# Uniform oxygen p energy in the nonbonding count for SnO₂

**Claim under examination.** Take a finite, possibly periodic, network of $N_M$ metals with one s orbital each and $N_O$ oxygens with three p orbitals each. The orbitals are orthonormal and couplings join s and p orbitals of nearest neighbours alone. All s orbitals have energy $E_s$, all p orbitals have energy $E_p$, and $\Delta=E_s-E_p>0$. Then at least $3N_O-N_M$ orbital states lie exactly at $E_p$, and the highest occupied level is $E_p$. For SnO₂ the count is 5 per formula unit. I count orbital states, each holding two electrons. The filling is four electrons per Sn plus four p electrons per O, so 12 per formula unit, which fill the lowest $3N_O$ states.

I want to know what happens when one oxygen has a different p energy.

## Where the assumption enters

I measure energies from $E_p$ and collect the couplings in the $N_M\times 3N_O$ matrix $T$:

$$H_0=\begin{pmatrix}\Delta\,\mathbb 1 & T\\ T^\dagger & 0\end{pmatrix}.$$

A state with s amplitudes $a$ and p amplitudes $b$ has zero energy if $\Delta a+Tb=0$ and $T^\dagger a=0$. Multiplying the first equation by $a^\dagger$ and using the second gives $\Delta|a|^2=0$. So $a=0$ and $Tb=0$: the states at $E_p$ are the kernel of $T$. Its dimension is at least $3N_O-N_M$, because $T$ has $N_M$ rows.

The uniform p energy is the zero in the lower right block. With unequal site energies there, a vector with $Tb=0$ still avoids the metals, but it need not be an eigenvector, since its components on different oxygens are multiplied by different energies.

## Dropping it: one raised oxygen

I raise the three p orbitals of oxygen $i$ by $\delta$, with $0<\delta<\Delta$:

$$H=H_0+\delta\,\Pi_i ,$$

where $\Pi_i$ projects on those three orbitals. Let $P$ project on the kernel of $T$. First-order degenerate perturbation theory says that the levels at $E_p$ shift by the eigenvalues of $\delta\,P\Pi_iP$ within the kernel. The nonzero eigenvalues of $P\Pi_iP$ are those of the $3\times3$ block $P_{ii}=\Pi_iP\Pi_i$. Calling the largest one $g_i$, I get for the highest occupied level $E_v$

$$E_v=E_p+g_i\,\delta+O(\delta^2),\qquad 0\le g_i\le 1 .$$

**A bound that needs no expansion.** Order the levels upward and apply the Courant–Fischer theorem to level number $3N_O$, which is $E_v$.

- *From above.* The p orbitals span $3N_O$ dimensions, and the mean energy of any state in that space is at most $\delta$. Hence $E_v\le E_p+\delta$.
- *From below.* Take the space spanned by all s orbitals and one normalised kernel vector $b$, of dimension $N_M+1$. Since $Tb=0$, $H$ does not couple $b$ to the s orbitals, so the lowest mean energy in this space is the smaller of $\Delta$ and $\delta\,b^\dagger\Pi_i b$. The best $b$ gives $g_i\delta$.

Together,

$$E_p+g_i\,\delta\;\le\;E_v\;\le\;E_p+\delta .$$

The first-order result is therefore also a lower bound for every $\delta$ between 0 and $\Delta$. The s orbitals alone, $N_M$ dimensions with mean energy $\Delta$, show in the same way that the next level lies at or above $E_s$. The gap stays open and the filling is unchanged.

**How many levels move up.** The p orbitals of the other oxygens span $3N_O-3$ dimensions with mean energy zero, so at least that many levels lie at or below $E_p$. One raised oxygen thus puts at most three orbital levels between $E_p$ and $E_s$. Kernel vectors without amplitude on oxygen $i$ stay exactly at $E_p$, and there are at least $3N_O-N_M-3$ of them.

## What the orbital count says about $g_i$

The traces of the blocks add up to the kernel dimension:

$$\sum_i \operatorname{tr}P_{ii}=\operatorname{tr}P\ge 3N_O-N_M .$$

The largest eigenvalue of a $3\times3$ block is at least a third of its trace. Averaging over the oxygens gives

$$1-\frac{N_M}{3N_O}\;\le\;\langle g_i\rangle\;\le\;1 .$$

For SnO₂ the left side is $5/6$. If the raised oxygen is picked at random, the average first-order rise lies between $5\delta/6$ and $\delta$, whatever the network.

## Two geometries that reach the ends

**Rutile: $g_i=1$.** In the rutile arrangement, with lattice constants $a$ and $c$, an oxygen at $(ua,ua,0)$ is bonded to metals at $(0,0,0)$ and $(a/2,a/2,\pm c/2)$. All three bond vectors are perpendicular to $(1,-1,0)$. An s orbital couples to the p component along the bond, so the p orbital along $(1,-1,0)$ couples to no metal. It is an eigenstate at $E_p+\delta$, and the upper bound makes it the highest occupied level: $E_v=E_p+\delta$.

**Octahedral layer: $g_i=5/6$.** Now I take a model SnO₂ layer of regular octahedra. Each oxygen has three metals, and any two of these share an octahedron edge with an inversion centre at its midpoint. The two metals and the two oxygens of that edge form a parallelogram. Its angle at the metal is 90°, so its angle at the oxygen is 90° too.

I choose the p orbitals of each oxygen along its three perpendicular bonds. Each then couples to one metal, with strength $t$, and $H$ splits into blocks of one s orbital and six p orbitals. In a block, the kernel is everything orthogonal to the equal-weight bonding combination, so each p orbital has weight $1-1/6=5/6$ in it. That is $g_i=5/6$ for every oxygen.

The block also gives the next order. With one of its six p orbitals raised, eliminating the p amplitudes leaves, for energy $E$ measured from $E_p$,

$$E-\Delta=\frac{t^2}{E-\delta}+\frac{5t^2}{E}
\quad\Longleftrightarrow\quad
t^2(6E-5\delta)=E(E-\delta)(E-\Delta).$$

Putting $E=5\delta/6$ into the right side gives the second-order term:

$$E_v-E_p=\frac{5}{6}\,\delta+\frac{5\,\Delta\,\delta^2}{6^3\,t^2}+O(\delta^3).$$

It is positive, as the lower bound requires.

## Size in SnO₂

I use assumed model parameters: $\Delta$ = 3 eV, $t$ = 1 eV, and three assumed site shifts $\delta$. The layer column is the root of the cubic between $5\delta/6$ and $\delta$.

| $\delta$ (eV) | first order, layer (eV) | full root, layer (eV) | rutile (eV) |
|---|---|---|---|
| 0.1 | 0.0833 | 0.0840 | 0.1000 |
| 0.3 | 0.2500 | 0.2552 | 0.3000 |
| 0.5 | 0.4167 | 0.4296 | 0.5000 |

In all three rows the full root exceeds the first-order value by less than a tenth of that value.

The plot below shows the rise of the highest occupied level divided by $\delta$, for shifts up to $\Delta$, with $\Delta$ = 3 eV and $t$ = 1 eV held fixed. The full root for the layer starts from the first-order value $5/6$, passes through a maximum and then falls again. It stays above the first-order line and below the rutile line throughout.

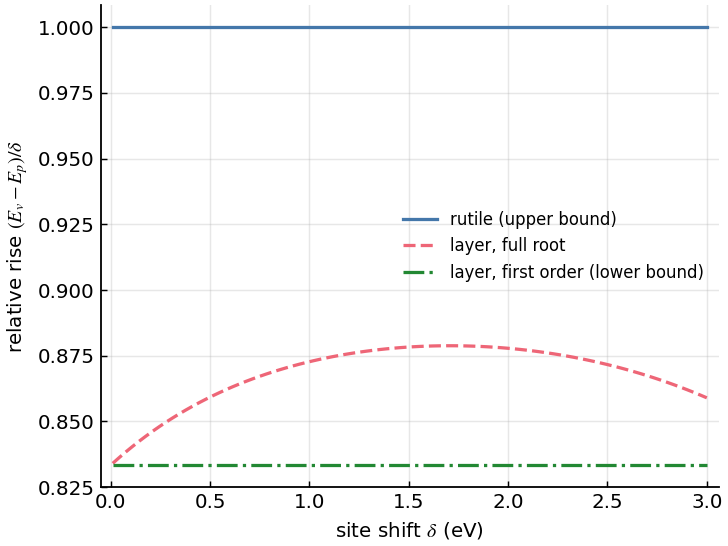

As a yardstick I take the gap of rutile SnO₂, 3.73 eV (compiled value, Miglio 2020). For the middle row, the first-order rise in the layer is 6.7 % of this gap, and the rise in the rutile arrangement is 8.0 %. These percentages scale with the assumed $\delta$.

**The sign matters.** For $\delta<0$ the p-orbital space has mean energies of at most zero, so $E_v\le E_p$. The kernel vectors without amplitude on oxygen $i$ remain at $E_p$ whenever $3N_O-N_M>3$, so $E_v=E_p$. One lowered oxygen leaves the valence top where it was; one raised oxygen lifts it by $g_i\delta$ to first order.